\section*{Thermophotovoltaic efficiency by detailed balance, derived twice}

I want the current, the open-circuit voltage and the efficiency of a GaSb cell at temperature $T_c$ that faces a tungsten emitter at $T_s>T_c$. The two are parallel plates of equal area. Their separation is large compared with the wavelengths and small compared with their width, so all radiation that leaves one plate reaches the other. I assume that the emitter is black. I also assume that the cell has a reflection-free front and a lossless rear mirror, absorbs every photon of energy $E>E_g$ and absorbs none below $E_g$. Photons below the gap therefore return to the emitter.

Conventions: $e>0$, $V$ is positive in forward bias with $0\le eV<E_g$, and $J$ is positive when the cell delivers power. All fluxes are per unit area. A black surface emits into a half-space, with occupation $n$ per mode, a photon flux $g(E)\,n\,dE$, where
\begin{equation}
g(E)=\frac{c}{4}\,\frac{8\pi E^2}{h^3c^3}=\frac{2\pi E^2}{h^3c^2}.
\end{equation}
The first factor is half the mean normal speed $c/2$ of isotropic radiation, since only half of the photons move outward, and the second is the density of photon modes, both polarisations included. I define
\begin{equation}
N(T,\mu)=\int_{E_g}^{\infty}\frac{g(E)\,dE}{e^{(E-\mu)/kT}-1},\qquad
P(T,\mu)=\int_{E_g}^{\infty}\frac{E\,g(E)\,dE}{e^{(E-\mu)/kT}-1}.
\end{equation}
The result to derive is
\begin{equation}
J=e\,[N(T_s,0)-N(T_c,eV)],\quad Q=P(T_s,0)-P(T_c,eV),\quad \eta=\frac{JV}{Q},
\end{equation}
together with, for $E_g\gg kT_s$ at fixed $T_s/T_c$,
\begin{equation}
eV_{oc}\simeq E_g\Bigl(1-\frac{T_c}{T_s}\Bigr)+kT_c\ln\frac{T_s}{T_c},
\end{equation}
and the statement that a narrow band approaches the Carnot efficiency $\eta_C=1-T_c/T_s$ as its power goes to zero.

\section*{Route A: counting photons at the surface}

\paragraph{Emission of the biased cell.} Electrons and holes in the cell are each in equilibrium at $T_c$, with Fermi levels split by $eV$. Chemical equilibrium of the reaction electron $+$ hole $\rightleftharpoons$ photon gives the photons the chemical potential $\mu=eV$. With $w=e^{-(E-eV)/kT_c}<1$, the mean occupation of one mode is
\begin{equation}
n_c=\frac{\sum_{m\ge0} m\,w^m}{\sum_{m\ge0} w^m}=\frac{1}{w^{-1}-1}=\frac{1}{e^{(E-eV)/kT_c}-1}.
\end{equation}
If the surroundings held photons of the same $T_c$ and $\mu$, no net exchange could occur. A cell that absorbs everything above $E_g$ must then emit with this same occupation $n_c$. The emitter has $\mu=0$ and occupation $n_s=1/(e^{E/kT_s}-1)$.

\paragraph{Balance of pairs and energy.} I let each absorbed photon make one pair, each emitted photon remove one, and no pair recombine without a photon. A photon emitted and reabsorbed inside the cell restores the pair it cost and never crosses the surface, so it drops out of the count. The current is what remains, $J=e[N(T_s,0)-N(T_c,eV)]$. The emitter absorbs the photons that the cell sends back, so its net loss is $Q=P(T_s,0)-P(T_c,eV)$, and $\eta=JV/Q$ follows.

\paragraph{Open circuit.} I expand the occupation in powers of $z=e^{-(E_g-\mu)/kT}$ and integrate term by term. With $x=E_g/kT$,
\begin{equation}
N(T,\mu)=\frac{2\pi(kT)^3}{h^3c^2}\bigl[x^2\,\mathrm{Li}_1(z)+2x\,\mathrm{Li}_2(z)+2\,\mathrm{Li}_3(z)\bigr],
\qquad \mathrm{Li}_j(z)=\sum_{m\ge1}\frac{z^m}{m^j},
\end{equation}
\begin{equation}
P(T,\mu)=\frac{2\pi(kT)^4}{h^3c^2}\bigl[x^3\,\mathrm{Li}_1(z)+3x^2\,\mathrm{Li}_2(z)+6x\,\mathrm{Li}_3(z)+6\,\mathrm{Li}_4(z)\bigr].
\end{equation}
Let $x_s=E_g/kT_s$ and $x_c=E_g/kT_c$. Open circuit means $N(T_c,eV_{oc})=N(T_s,0)$. As $x_s\to\infty$ at fixed $T_s/T_c$, the emitter's $z=e^{-x_s}$ vanishes faster than any power of $x_s$. All terms of the series are positive, so the first term on the cell side cannot exceed $N(T_s,0)$, and the cell's $z$ vanishes too. On both sides I may therefore keep $m=1$, which gives
\begin{equation}
eV_{oc}\simeq E_g\Bigl(1-\frac{T_c}{T_s}\Bigr)+kT_c\ln\frac{T_s^3\,(x_s^2+2x_s+2)}{T_c^3\,(x_c^2+2x_c+2)}.
\label{eq:bracket}
\end{equation}
Since $x_c/x_s=T_s/T_c$, the argument of the logarithm tends to $T_s/T_c$. This is the stated voltage.

\paragraph{Narrow band.} Now I let the plates exchange only photons between $E_g$ and $E_g+\Delta E$ and return all others without loss. For $\Delta E\to0$ every exchanged photon carries $E_g$, so $Q=E_gJ/e$ and $\eta=eV/E_g$. The current vanishes when $n_s=n_c$, that is, when $E_g/T_s=(E_g-eV^*)/T_c$, or
\begin{equation}
eV^*=E_g\Bigl(1-\frac{T_c}{T_s}\Bigr).
\end{equation}
Just below this voltage, at $V=V^*-\delta$, I use $\partial n_c/\partial(eV)=n_c(n_c+1)/kT_c$ and find to first order in $\delta$
\begin{equation}
JV\simeq eV^*\,g(E_g)\,\Delta E\;n_s(n_s+1)\,\frac{e\delta}{kT_c},\qquad
\eta=\eta_C-\frac{e\delta}{E_g}.
\end{equation}
As $\delta\to0$ the efficiency tends to $\eta_C$ and the power to zero.

\paragraph{Numbers for the full band.} I take $T_c=300$~K, $T_s=1500$~K and the compiled gap of GaSb at the cell temperature, $E_g=0.73$~eV (Wing, 2021). Solving $J=0$ with the full series gives $V_{oc}=0.6325$~V. Equation~(\ref{eq:bracket}) gives 0.6328~V, and the short formula gives 0.6256~V, which is 6.9~mV below the full solution. Two operating points of the model are:

\begin{center}
\begin{tabular}{lcccc}
 & $V$ (V) & $J$ (A/cm$^2$) & $JV$ (W/cm$^2$) & $\eta$\\
maximum power & 0.552 & 5.21 & 2.88 & 0.607\\
maximum efficiency & 0.589 & 4.44 & 2.62 & 0.630
\end{tabular}
\end{center}

The Carnot value is 0.800. At $V_{oc}$ the full band has $J=0$ while $Q$ is still positive, so its efficiency falls to zero there. If no photon returned to the emitter, its loss would be $\sigma T_s^4$, and the maximum-power point would have an efficiency of 0.100.

The narrow-band limit, in which $\eta=eV/E_g$ rises to $\eta_C$ at $V^*$, is plotted here beside the full-band efficiency for $T_c=300$~K, $T_s=1500$~K and $E_g=0.73$~eV. Each voltage is divided by its own open-circuit value, $V^*$ for the narrow band and $V_{oc}$ for the full band. The narrow band climbs in a straight line to the Carnot value, whereas the full band peaks at 0.630, at 0.93 of $V_{oc}$, and then drops steeply to zero.

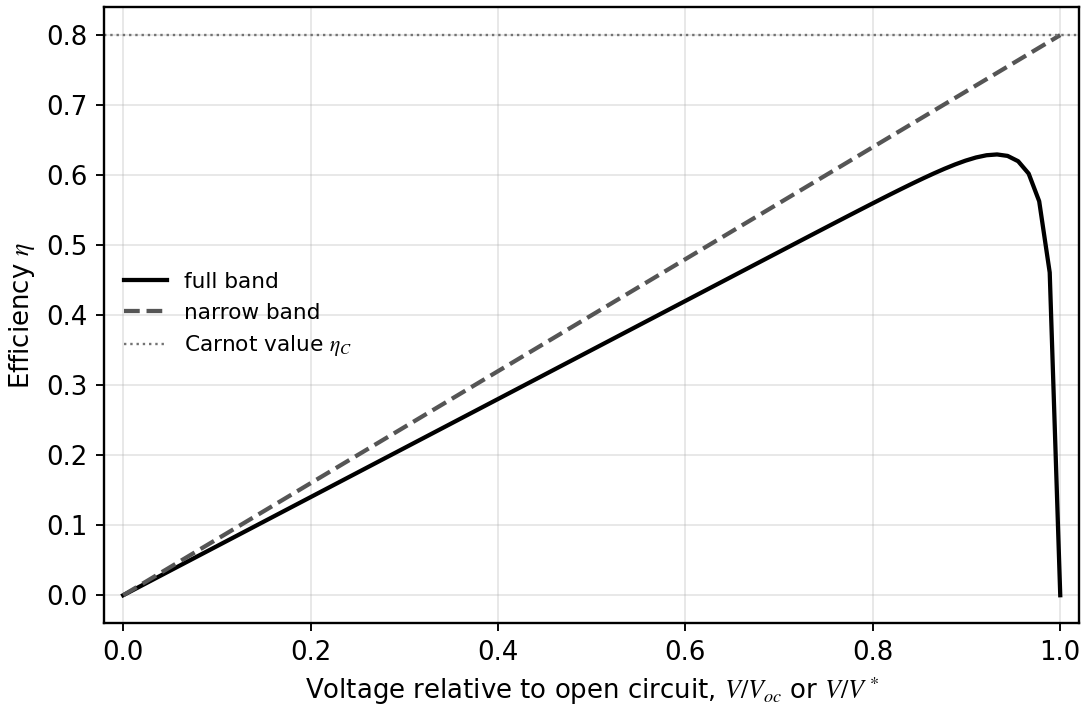

\section*{Route B: following the pairs inside the cell}

Here I assign no chemical potential to light. I start from transition rates and follow one ray through the semiconductor.

\paragraph{Transfer along a ray.} A photon of energy $E$ couples a valence state of occupation $f_v$ to a conduction state of occupation $f_c$. Both are Fermi functions at $T_c$, with Fermi levels split by $eV$. Absorption goes as $n$ and emission as $n+1$, with the same coefficient $K$:
\begin{equation}
\frac{dn}{ds}=K\bigl[f_c(1-f_v)(n+1)-f_v(1-f_c)\,n\bigr]=-\alpha\,(n-n_c),
\end{equation}
with $\alpha=K(f_v-f_c)$. The Fermi functions give
\begin{equation}
\frac{f_c(1-f_v)}{f_v(1-f_c)}=e^{-(E-eV)/kT_c}
\quad\Longrightarrow\quad
n_c=\frac{f_c(1-f_v)}{f_v-f_c}=\frac{1}{e^{(E-eV)/kT_c}-1}.
\label{eq:ratio}
\end{equation}
The ratio depends on the two state energies only through their difference $E$. If several transitions share $E$, their coefficients add up in $\alpha$ and $n_c$ stays the same. Since $E>eV$, $\alpha$ is positive.

\paragraph{Recycling.} A ray enters with $n_s$, meets the mirror and leaves after a path $\ell$. It creates the net number of pairs
\begin{equation}
\int_0^{\ell}\alpha\,(n-n_c)\,ds=(n_s-n_c)\bigl(1-e^{-\alpha\ell}\bigr)
\end{equation}
per mode. A ray held inside by total reflection must repeat itself in the steady state. After a loop of length $\ell$ this demands $(n-n_c)e^{-\alpha\ell}=n-n_c$, hence $n=n_c$ and no net loss of pairs. Trapped light is thus recycled completely, however many photons are emitted into it.

For an opaque cell $\alpha\ell\to\infty$ above the gap, and each mode yields $n_s-n_c$ pairs. Below the gap $\alpha=0$ and it yields none. Summing over the incoming modes with weight $g(E)$ gives $J=e[N(T_s,0)-N(T_c,eV)]$. Each net photon removed from the radiation delivers its energy $E$, and this gives $Q$. The terminals carry away $JV$, so $\eta=JV/Q$, and $Q-JV$ is heat left in the cell.

\paragraph{Carnot bound and narrow band.} The inequality $n_s>n_c$ holds when $E/T_s<(E-eV)/T_c$, that is, when $E\eta_C>eV$. Therefore
\begin{equation}
(n_s-n_c)\,(E\eta_C-eV)\ge0
\end{equation}
at every energy. Integrating with weight $g$ gives $\eta_CQ-JV\ge0$, so $\eta\le\eta_C$ whenever $Q>0$. For a vanishingly narrow band at $E_g$, each net pair takes in $E_g$ and delivers $eV$, so $\eta=eV/E_g$. Upward and downward rates balance when the first ratio in (\ref{eq:ratio}) equals $n_s/(n_s+1)=e^{-E_g/kT_s}$. This happens at $eV=E_g\eta_C$, where the bound is approached and the net rate, and with it the power, vanishes.

\paragraph{Open circuit from a slope.} Instead of evaluating the two fluxes, I ask how $V_{oc}$ responds when the emitter is warmed at fixed $T_c$. With Boltzmann tails on both sides, open circuit reads
\begin{equation}
\int_{E_g}^{\infty} g\,e^{-E/kT}dE=\int_{E_g}^{\infty} g\,e^{-(E-eV_{oc})/kT_c}dE,
\end{equation}
where $T$ is the running emitter temperature. I differentiate with respect to $T$ and divide by the common value of the integrals:
\begin{equation}
\frac{d(eV_{oc})}{dT}=\frac{T_c}{T^2}\,\langle E\rangle_T,\qquad
\langle E\rangle_T=E_g+kT+kT\,\frac{2x+4}{x^2+2x+2},\quad x=\frac{E_g}{kT}.
\end{equation}
Here $\langle E\rangle_T$ is the mean energy of the emitter photons above the gap. For $x\gg1$ the last term is small compared with $kT$, and I drop it. At $T=T_c$ the voltage is zero, so
\begin{equation}
eV_{oc}\simeq T_c\int_{T_c}^{T_s}\frac{E_g+kT}{T^2}\,dT
=E_g\Bigl(1-\frac{T_c}{T_s}\Bigr)+kT_c\ln\frac{T_s}{T_c}.
\end{equation}
The gap gives the Carnot term, and the thermal energy $kT$ above the gap gives the logarithm. Keeping the dropped term in the integral reproduces (\ref{eq:bracket}). The result also confirms the Boltzmann tail in the cell, since $(E_g-eV_{oc})/kT_c=E_g/kT_s-\ln(T_s/T_c)$ is large when $E_g/kT_s$ is large at fixed $T_s/T_c$.

\section*{What each route assumes}

\paragraph{Both.} The plates have the geometry and optics stated at the start. Each absorbed photon makes one pair, all recombination is radiative, and the Fermi-level splitting equals $eV$ throughout the cell. The short voltage formula needs $E_g\gg kT_s$ at fixed $T_s/T_c$. The Carnot limit takes both $\Delta E\to0$ and $V\to V^*$ from below.

\paragraph{Route A alone.} Photons and pairs are in chemical equilibrium, so light carries $\mu=eV$, and absorption and emission of the cell are equal in equilibrium. Nothing is needed about the path of light inside the cell beyond complete absorption above the gap.

\paragraph{Route B alone.} Absorption and stimulated emission share one coefficient, spontaneous emission counts as one extra photon, and the carriers have Fermi occupations. Light follows rays, and the cell is opaque along each ray that enters above the gap.

\paragraph{A grey emitter.} The blackness of the tungsten can be relaxed. If its emissivity has one value $\varepsilon$ at all angles and all energies above the gap, the ray entering the cell carries $\varepsilon n_s+(1-\varepsilon)n_c$, and the net yield per mode becomes $\varepsilon(n_s-n_c)$. Both $J$ and $Q$ acquire the factor $\varepsilon$, while $V_{oc}$ and $\eta(V)$ keep their values.